Dear colleague,

The correlation energy of the random-phase approximation (RPA) contains an attraction $-C_6/R^6$ between two neutral atoms a distance $R$ apart, with $C_6$ determined by the RPA polarizabilities of the separate atoms. I shall derive this for you from the trace-log formula, reduce it to London's form, and evaluate it for a model of the Mg--Ca pair.

\paragraph{Premises.}
I use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, so that energies are in hartree ($E_h$), lengths in bohr ($a_0$), polarizabilities in $a_0^3$ and $C_6$ in $E_ha_0^6$. The nuclei are fixed, the temperature is zero, and the electrons are nonrelativistic and interact through the instantaneous Coulomb potential $v(\mathbf r,\mathbf r')=1/|\mathbf r-\mathbf r'|$. I ask you to grant four further premises.

First, the reference state is a determinant of doubly occupied orbitals $\phi_i$. A finite set of empty orbitals $\phi_a$ is retained, each higher in energy than every occupied one, and all orbitals are real and orthonormal. A transition $t=(i,a)$ has the energy $\Delta_t=\epsilon_a-\epsilon_i>0$ and the transition density $\rho_t=\phi_i\phi_a$. The independent-particle density response at imaginary frequency $i\omega$ is then
\begin{equation}
\chi_0(\mathbf r,\mathbf r';i\omega)=-\sum_t d_t(\omega)\,\rho_t(\mathbf r)\rho_t(\mathbf r'),
\qquad d_t(\omega)=\frac{4\Delta_t}{\Delta_t^2+\omega^2}.
\label{chi0}
\end{equation}
The factor 4 combines the two spin directions with the sum of the resonant and antiresonant terms, $(i\omega-\Delta_t)^{-1}-(i\omega+\Delta_t)^{-1}=-2\Delta_t/(\Delta_t^2+\omega^2)$.

Second, the fragments $A$ and $B$ do not overlap. Each orbital belongs to one of them and vanishes outside a sphere of radius $b_A$ or $b_B$ about its nucleus, with $R>b_A+b_B$. The orbitals and their energies do not depend on $R$.

Third, each fragment is neutral and spherically symmetric, and its occupied and empty orbitals form complete angular-momentum shells.

Fourth, the total energy is the expectation value of the Hamiltonian in the reference determinant plus the correlation energy given by the adiabatic-connection fluctuation-dissipation formula,
\begin{equation}
E_c=-\frac{1}{2\pi}\int_0^\infty d\omega\int_0^1 d\lambda\;
\mathrm{Tr}\,[v(\chi_\lambda-\chi_0)],
\qquad \chi_\lambda=\chi_0+\lambda\chi_0v\chi_\lambda .
\label{acfd}
\end{equation}
Here $\lambda$ scales the interaction, and operator products and the trace Tr are integrals over position. The Dyson equation on the right, whose kernel is the Coulomb interaction without exchange, defines the RPA.

\paragraph{The trace-log formula.}
Let me turn the operators into finite matrices labelled by transitions. Define the diagonal matrix $D=\mathrm{diag}(d_t)$ and
\begin{equation}
V_{tu}=\int d^3r\,d^3r'\,\frac{\rho_t(\mathbf r)\rho_u(\mathbf r')}{|\mathbf r-\mathbf r'|},
\qquad M=D^{1/2}VD^{1/2}.
\label{VM}
\end{equation}
The Coulomb self-energy of a real charge distribution is non-negative, so the symmetric matrices $V$ and $M$ are positive semidefinite. If you insert $\chi_\lambda=-\sum_{tu}\rho_t(\mathbf r)(P_\lambda)_{tu}\rho_u(\mathbf r')$ into the Dyson equation, you find that it is satisfied when $P_\lambda=D-\lambda DVP_\lambda$, that is, when
\begin{equation}
P_\lambda=(D^{-1}+\lambda V)^{-1}=D^{1/2}(1+\lambda M)^{-1}D^{1/2}.
\label{P}
\end{equation}
With tr denoting the matrix trace, it follows that $\mathrm{Tr}\,[v\chi_\lambda]=-\mathrm{tr}\,[M(1+\lambda M)^{-1}]$. Each eigenvalue $m\ge0$ of $M$ therefore enters Eq.~\eqref{acfd} through
\begin{equation}
\int_0^1d\lambda\left[\frac{m}{1+\lambda m}-m\right]=\ln(1+m)-m ,
\end{equation}
and the sum over eigenvalues gives
\begin{equation}
E_c=\frac{1}{2\pi}\int_0^\infty d\omega\,\bigl[\ln\det(1+M)-\mathrm{tr}\,M\bigr].
\label{tracelog}
\end{equation}
The nonzero eigenvalues of $M$ are those of $-\chi_0v$, so the integrand equals $\mathrm{Tr}\,[\ln(1-\chi_0v)+\chi_0v]$, the trace-log. The integral converges because $M$ is finite at $\omega=0$ and falls as $\omega^{-2}$.

\paragraph{Separating the fragments.}
The interaction energy $E_{\rm int}$ is the total energy at distance $R$ minus that at infinite separation. By the second premise, the product of an orbital on $A$ and an orbital on $B$ vanishes everywhere, so there is no exchange energy between the fragments. By the third premise and Newton's shell theorem, their electrostatic interaction vanishes too. The energy of the reference determinant is thus independent of $R$, and $E_{\rm int}$ is the change in $E_c$.

The vanishing of orbital products also removes the transitions from one fragment to the other. Each remaining transition belongs to $A$ or to $B$, and the matrices take the block form
\begin{equation}
D=\begin{pmatrix}D_A&0\\0&D_B\end{pmatrix},\qquad
V=\begin{pmatrix}V_A&W\\W^T&V_B\end{pmatrix}.
\end{equation}
All dependence on $R$ resides in the coupling $W$, which tends to zero at infinite separation. The term $\mathrm{tr}\,M$ involves the diagonal blocks $M_X=D_X^{1/2}V_XD_X^{1/2}$, with $X=A,B$, and not $W$, so it cancels from $E_{\rm int}$. To treat the determinant, I define
\begin{equation}
K=(1+M_A)^{-1/2}D_A^{1/2}\,W\,D_B^{1/2}(1+M_B)^{-1/2}
\label{K}
\end{equation}
and let $S$ be the block-diagonal matrix with blocks $(1+M_A)^{1/2}$ and $(1+M_B)^{1/2}$. Multiplying out the blocks, you can verify that
\begin{equation}
1+M=S\begin{pmatrix}1&K\\K^T&1\end{pmatrix}S .
\label{factor}
\end{equation}
By Schur's determinant formula the middle factor has the determinant $\det(1-KK^T)$, so
\begin{equation}
\det(1+M)=\det(1+M_A)\,\det(1+M_B)\,\det(1-KK^T).
\end{equation}
In Eq.~\eqref{tracelog} the first two factors produce the correlation energies of the isolated fragments. Subtracting these leaves
\begin{equation}
E_{\rm int}=\frac{1}{2\pi}\int_0^\infty d\omega\,\ln\det(1-KK^T),
\label{Eint}
\end{equation}
which contains all orders in $W$.

\paragraph{Second order in the coupling.}
Since $1+M$ is positive definite, so are the middle factor of Eq.~\eqref{factor} and its Schur complement $1-KK^T$. The eigenvalues $q_j$ of $KK^T$ therefore satisfy $0\le q_j<1$. It follows that $E_{\rm int}\le0$ and that the series $\ln(1-q_j)=-q_j-q_j^2/2-\dots$ converges at every frequency. As $K$ is linear in $W$, the first term of this series gives the second-order energy,
\begin{equation}
E^{(2)}=-\frac{1}{2\pi}\int_0^\infty d\omega\,\sigma(\omega),
\qquad
\sigma=\mathrm{tr}\,KK^T=\mathrm{tr}\,[P_AWP_BW^T].
\label{E2}
\end{equation}
For the last equality I used Eq.~\eqref{K} and the cyclic property of the trace, with
\begin{equation}
P_X=D_X^{1/2}(1+M_X)^{-1}D_X^{1/2}=(D_X^{-1}+V_X)^{-1}.
\label{PX}
\end{equation}
If you compare this with Eq.~\eqref{P}, you will recognize the RPA response of the isolated fragment at full interaction strength, $\lambda=1$. The expansion is in the coupling between the fragments, while the interaction within each is kept to all orders. In diagrams, $E^{(2)}$ is the sum of the rings that cross between $A$ and $B$ twice and contain any number of Coulomb lines inside either fragment.

The omitted terms can be bounded. The entries of $D_X^{-1}$ grow with $\omega$, and inversion reverses the order of positive definite matrices, so $P_X$ decreases with $\omega$ in that order. The trace of a product of two positive semidefinite matrices is non-negative, and hence $\sigma(\omega)\le\sigma_0$, where $\sigma_0=\sigma(0)$. Suppose that $R$ is large enough for $\sigma_0<1$. Since $q_j\le\sigma\le\sigma_0$, comparison with a geometric series gives
\begin{equation}
0\le-\ln(1-q_j)-q_j\le\frac{q_j^2}{2(1-q_j)}\le q_j\,\frac{\sigma_0}{2(1-\sigma_0)} .
\end{equation}
Summing over $j$ and integrating over frequency, I obtain
\begin{equation}
0\le\frac{E_{\rm int}}{E^{(2)}}-1\le\frac{\sigma_0}{2(1-\sigma_0)} .
\label{bound}
\end{equation}

\paragraph{The dipole limit.}
Let $\mathbf R=R\,\mathbf n$ point from nucleus $A$ to nucleus $B$, with $\mathbf n$ a unit vector, and measure positions $\mathbf x$ in $A$ and $\mathbf y$ in $B$ from the respective nuclei. The Coulomb kernel in $W$ is $1/|\mathbf R+\mathbf y-\mathbf x|$, and its Taylor series in $\mathbf y-\mathbf x$ converges because $|\mathbf y-\mathbf x|\le b_A+b_B<R$. Orthogonality of the orbitals makes the integral of every $\rho_t$ zero, so terms independent of $\mathbf x$ or of $\mathbf y$ drop out. The first surviving term is $-\sum_{kl}x_ky_l\,\partial_k\partial_l(1/R)$, where $k,l$ are Cartesian indices and the derivatives act on $\mathbf R$. It gives
\begin{equation}
W_{tu}=\sum_{kl}\mu_{tk}T_{kl}\mu_{ul}+O(R^{-4}),
\qquad T_{kl}=\frac{\delta_{kl}-3n_kn_l}{R^3},
\label{dipole}
\end{equation}
where $\mu_{tk}=\int d^3x\,x_k\rho_t$ is the transition moment on $A$, and $\mu_{ul}$ is defined likewise on $B$.

These moments also determine the response to a uniform field. A field $\mathcal E$ along direction $l$ adds the potential energy $\mathcal Ex_l$ to an electron and induces the density change $\delta n=-\mathcal E\sum_{tu}\rho_t(P_A)_{tu}\mu_{ul}$. The induced dipole is $-\int d^3x\,x_k\,\delta n$, the sign being that of the electron charge. The RPA polarizability of either fragment is therefore
\begin{equation}
\alpha^X_{kl}(i\omega)=\sum_{tu}\mu_{tk}(P_X)_{tu}\mu_{ul}=\alpha_X(i\omega)\,\delta_{kl},
\label{alpha}
\end{equation}
where the last form follows from spherical symmetry.

When you insert Eq.~\eqref{dipole} into Eq.~\eqref{E2}, the sums over transitions assemble into these two tensors, and the leading part of $\sigma$ becomes the Cartesian trace of $\alpha^AT\alpha^BT$. With the $z$ axis along $\mathbf n$, the tensor $T$ is diagonal with entries $\tau_x=\tau_y=1/R^3$ and $\tau_z=-2/R^3$, whose squares add up to $6/R^6$. Thus
\begin{equation}
\sigma(\omega)=\frac{6}{R^6}\,\alpha_A(i\omega)\,\alpha_B(i\omega)+O(R^{-8}).
\label{sigma}
\end{equation}
There is no term in $R^{-7}$, because it would contain the mixed dipole-quadrupole response of one fragment, which vanishes by inversion symmetry. The remainder is integrable over frequency, since each $P_X$ is bounded and falls as $\omega^{-2}$. Moreover $\sigma_0=O(R^{-6})$, so by Eq.~\eqref{bound} the difference $E_{\rm int}-E^{(2)}$ is $O(R^{-12})$. Equations~\eqref{E2} and \eqref{sigma} then give the Casimir--Polder formula,
\begin{equation}
E_{\rm int}=-\frac{C_6}{R^6}+O(R^{-8}),
\qquad
C_6=\frac{3}{\pi}\int_0^\infty d\omega\,\alpha_A(i\omega)\,\alpha_B(i\omega).
\label{C6}
\end{equation}
It holds under the premises above: neutral, spherical, non-overlapping fragments with a gap, an instantaneous interaction, and the RPA for the response.

The polarizabilities in Eq.~\eqref{C6} are the screened ones. If you replaced $P_X$ by $D_X$ in Eq.~\eqref{alpha}, you would obtain the independent-particle polarizability $\alpha_X^0$ and a corresponding coefficient $C_6^0$. Because $V_X$ is positive semidefinite, Eq.~\eqref{PX} implies $P_X\le D_X$. Hence $0\le\alpha_X\le\alpha_X^0$ at every imaginary frequency, and $C_6\le C_6^0$.

\paragraph{Poles and London's formula.}
To display the frequency dependence, let $\hat\Delta$ be the diagonal matrix of the transition energies of fragment $X$. With $d_t$ from Eq.~\eqref{chi0}, Eq.~\eqref{PX} becomes
\begin{equation}
P_X=4\hat\Delta^{1/2}(Q+\omega^2)^{-1}\hat\Delta^{1/2},
\qquad Q=\hat\Delta^2+4\hat\Delta^{1/2}V_X\hat\Delta^{1/2}.
\label{Q}
\end{equation}
The matrix $Q$ is symmetric, positive definite and independent of frequency. Call its eigenvalues $\Omega_n^2$ and the components of its orthonormal eigenvectors $U_{tn}$. Equation~\eqref{alpha} then reads
\begin{equation}
\alpha_X(i\omega)=\sum_n\frac{f_n}{\Omega_n^2+\omega^2},
\qquad f_n=4\Bigl(\sum_t\mu_{tz}\Delta_t^{1/2}U_{tn}\Bigr)^2 ,
\label{poles}
\end{equation}
so the $\Omega_n$ are the RPA excitation energies and the $f_n$ their oscillator strengths. Completeness of the eigenvectors gives $\sum_nf_n=4\sum_t\Delta_t\mu_{tz}^2$, which shows that screening leaves the total strength unchanged.

For positive $p\ne p'$, partial fractions give
\begin{equation}
\int_0^\infty\frac{d\omega}{(p^2+\omega^2)(p'^2+\omega^2)}
=\frac{1}{p'^2-p^2}\left(\frac{\pi}{2p}-\frac{\pi}{2p'}\right)
=\frac{\pi}{2pp'(p+p')},
\end{equation}
and the last form extends to $p=p'$ by continuity. Applying this to each pair of poles in Eq.~\eqref{C6}, I find
\begin{equation}
C_6=\frac32\sum_{n\in A}\sum_{n'\in B}
\frac{f_nf_{n'}}{\Omega_n\Omega_{n'}(\Omega_n+\Omega_{n'})}.
\end{equation}
Now suppose that each fragment has all its strength $f_X$ at a single frequency $\Omega_X$. Its static polarizability is then $\alpha_X(0)=f_X/\Omega_X^2$, and eliminating $f_X$ yields London's formula,
\begin{equation}
C_6=\frac32\,\alpha_A(0)\,\alpha_B(0)\,\frac{\Omega_A\Omega_B}{\Omega_A+\Omega_B}.
\label{London}
\end{equation}
Both the static polarizabilities and the frequencies in it are the screened quantities. For a like pair it reduces to $C_6^{XX}=\frac34\alpha_X(0)^2\Omega_X$, so that
\begin{equation}
\frac{C_6}{\sqrt{C_6^{AA}C_6^{BB}}}=\frac{2\sqrt{\Omega_A\Omega_B}}{\Omega_A+\Omega_B}\le1 .
\label{mean}
\end{equation}
If you estimate an unlike pair by the geometric mean of the like pairs, you therefore overestimate the London coefficient whenever the two frequencies differ.

\paragraph{A model of the Mg--Ca pair.}
I represent each atom by an inert spherical core, one doubly occupied $s$ orbital and one empty $p$ shell lying an energy $\Delta$ higher. For the three transitions, labelled $k=x,y,z$, I assume the densities
\begin{equation}
\rho_k(\mathbf x)=\frac{15\mu}{4\pi b^5}\,x_k\quad(|\mathbf x|<b),
\end{equation}
and zero outside the sphere. The integral of $x_k^2$ over the sphere is $4\pi b^5/15$, so each density has the moment $\mu$ along its own axis. By symmetry $V_X$ is a number $\kappa$ times the unit matrix. In the Legendre expansion of the Coulomb kernel these densities select the dipolar term $r_<\cos\gamma/r_>^2$, where $r_<$ and $r_>$ are the smaller and larger radius and $\gamma$ is the angle between the two positions. The angular integrals supply $(4\pi/3)^2$, and the two orderings of the radii contribute equally, so
\begin{equation}
\kappa=2\left(\frac{5\mu}{b^5}\right)^2\int_0^b dr\,r\int_0^r dr'\,r'^4=\frac{10\mu^2}{7b^3}.
\end{equation}
Equations~\eqref{Q} and \eqref{poles} now give a single pole, with
\begin{equation}
f=4\Delta\mu^2,\qquad
\Omega^2=\Delta^2+4\Delta\kappa=\Delta^2+\frac{10f}{7b^3}.
\label{model}
\end{equation}
The static polarizability is $f/\Omega^2$ with screening and $f/\Delta^2$ without it.

In this model we can also sum all orders in $W$. The densities have no multipole moments other than their dipoles, so Eq.~\eqref{dipole} has no remainder and $KK^T$ is diagonal with entries $\tau_k^2\alpha_A\alpha_B$. Each factor of the determinant in Eq.~\eqref{Eint} is then
\begin{equation}
1-\tau_k^2\alpha_A\alpha_B=
\frac{(\Omega_{k+}^2+\omega^2)(\Omega_{k-}^2+\omega^2)}{(\Omega_A^2+\omega^2)(\Omega_B^2+\omega^2)},
\end{equation}
where
\begin{equation}
\Omega_{k\pm}^2=\frac{\Omega_A^2+\Omega_B^2}{2}
\pm\sqrt{\frac{(\Omega_A^2-\Omega_B^2)^2}{4}+\tau_k^2f_Af_B}\,.
\end{equation}
The integral of $\ln[(p^2+\omega^2)/(p'^2+\omega^2)]$ over positive $\omega$ is $\pi(p-p')$, because it vanishes at $p=p'$ and its derivative with respect to $p$ is $\pi$. Consequently
\begin{equation}
E_{\rm int}=\frac12\sum_{k=x,y,z}\bigl(\Omega_{k+}+\Omega_{k-}-\Omega_A-\Omega_B\bigr),
\label{zeropoint}
\end{equation}
which is the shift in the zero-point energy of the coupled modes.

For the numbers I assume the strength $f=2$ for both atoms, together with the gaps and radii in the first two rows of the table. All results that follow belong to this model, and the labels Mg and Ca name its two fragments.

\begin{center}
\begin{tabular}{lcc}
\hline
 & Mg model ($A$) & Ca model ($B$)\\
\hline
Assumed gap $\Delta$ ($E_h$) & 0.12 & 0.09\\
Assumed radius $b$ ($a_0$) & 6 & 8\\
Screened pole $\Omega$ ($E_h$) & 0.1662 & 0.1170\\
Unscreened $\alpha^0(0)$ ($a_0^3$) & 138.9 & 246.9\\
Screened $\alpha(0)$ ($a_0^3$) & 72.4 & 146.2\\
Like-pair $C_6^{XX}$ ($E_ha_0^6$) & 653 & 1875\\
\hline
\end{tabular}
\end{center}

With the poles from Eq.~\eqref{model}, London's formula \eqref{London} gives for the unlike pair
\begin{equation}
C_6=1090\;E_ha_0^6 ,
\end{equation}
which is 0.985 times the geometric mean of the like-pair values, in accordance with Eq.~\eqref{mean}. Had you used the unscreened polarizabilities and the gaps $\Delta$, you would have obtained $C_6^0=2646\;E_ha_0^6$, larger by a factor of 2.43.

The screened polarizability $f/(\Omega^2+\omega^2)$ is compared below with the unscreened $f/(\Delta^2+\omega^2)$ for both fragments, with $f=2$ and the gaps and radii of the table. You see that screening lowers the static value to 52\% of the unscreened one for Mg and to 59\% for Ca, whereas at high frequency all four curves approach $f/\omega^2$, because the total strength is unchanged. The reduction of $C_6$ thus comes mainly from the low-frequency part of the integral in Eq.~\eqref{C6}.

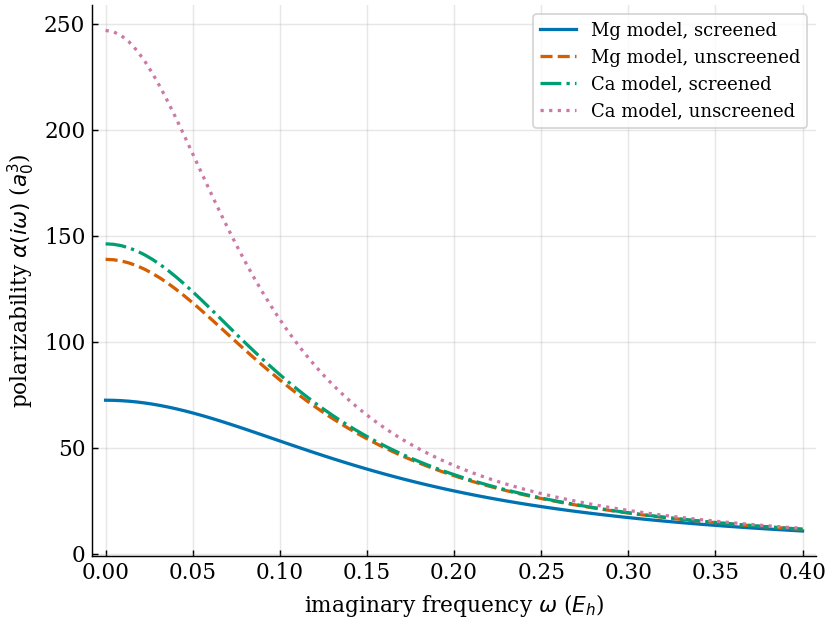

Finally, take $R=20\;a_0$, or 1.06 nm, at which the two spheres are disjoint. There $E^{(2)}=-C_6/R^6=-0.46339$ meV, while the sum of all orders, Eq.~\eqref{zeropoint}, is $-0.46346$ meV. The higher orders thus strengthen the model's attraction by 0.015\%, within the bound of 0.050\% that you obtain from Eq.~\eqref{bound} with $\sigma_0=6\alpha_A(0)\alpha_B(0)/R^6$.